In a periodic cell, position variance is often replaced by a weighted sum of $1-|\langle e^{-i\mathbf G\cdot\mathbf r}\rangle|^2$ over a few reciprocal vectors $\mathbf G$. For a density split equally between two sharp points, this spread is $\tfrac12K$, where $K$ depends only on their separation $s_1\mathbf a_1+s_2\mathbf a_2+s_3\mathbf a_3$. The map shows $K$ for a skew model cell with four identical potential wells. What is the true variance of a density shared by wells 1 and 3, whose point lies inside the red outline?

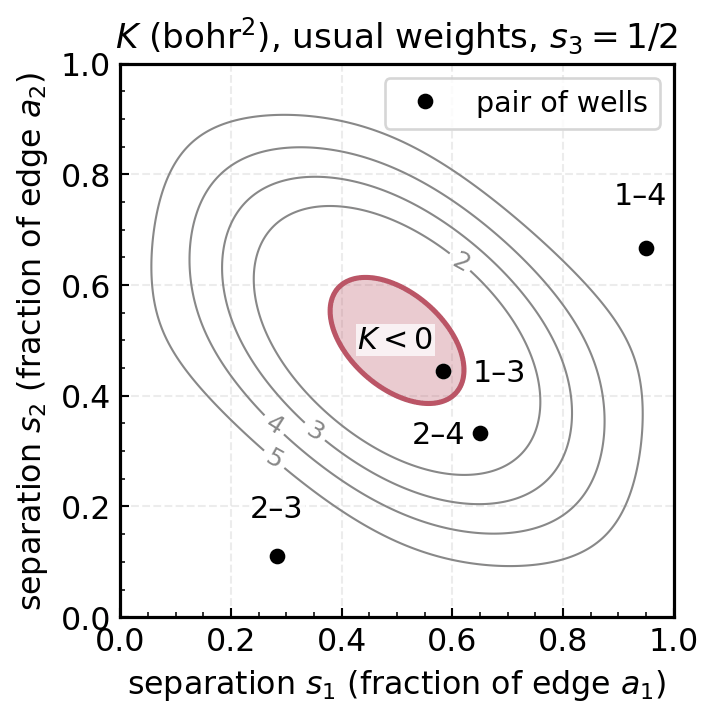

**Reading.** The point 1–3 lies at $s_1=0.58\pm0.01$, $s_2=0.44\pm0.01$; the title fixes $s_3=1/2$. The cell edges, in bohr, are $\mathbf a_1=(10,0,0)$, $\mathbf a_2=(6,9,0)$ and $\mathbf a_3=(5,4,9)$.

**Nearest image.** In a skew cell, the shortest separation need not have the smallest fractional coordinates. Comparing lattice translations shows that here one must subtract $\mathbf a_1+\mathbf a_3$, giving fractions $(-0.42,\,0.44,\,-0.50)$ and

$$\mathbf d=(-4.06,\ 1.96,\ -4.50)\ \text{bohr},\qquad |\mathbf d|^2=40.6\ \text{bohr}^2 .$$

Two equal halves a distance $|\mathbf d|$ apart have variance

$$\sigma^2=\frac{|\mathbf d|^2}{4}\approx10.1\ \text{bohr}^2 .$$

**Reading error.** Since $\partial\sigma^2/\partial s_i=\tfrac12\,\mathbf d\cdot\mathbf a_i$, an error of 0.01 in $s_1$ shifts the variance by 0.20 bohr², and the same error in $s_2$ by only 0.03 bohr². In the worst case they add:

$$\sigma^2=10.1\pm0.2\ \text{bohr}^2 .$$

The functional assigns this density a *negative* spread. The reading error cannot rescue it: moving the point by 0.01 along either axis, or both, leaves it inside the red outline.

**Why the sign fails.** Finite cell size alone is not to blame. With positive weights, $K$ would saturate and underestimate the variance, but it could not fall below zero. Here the weights of $(100)$ and $(010)$ are negative, −0.253 and −0.228 bohr², and $s_1$ and $s_2$ are both near 1/2, where $1-\cos 2\pi s_i$ is near its maximum. The mixed vectors $(110)$, $(101)$ and $(011)$ carry large positive weights, but they sense only the sums

$$s_1+s_2=1.02,\qquad s_1+s_3=1.08,\qquad s_2+s_3=0.94 .$$

All three are close to an integer, so to these vectors the two wells look almost like lattice copies of each other. The positive $(001)$ term is too small to restore the balance.

The weights still reproduce the variance of a compact orbital in a large enough cell. That test therefore cannot reveal the fault: a minimizer may be rewarded for spreading an orbital over two wells.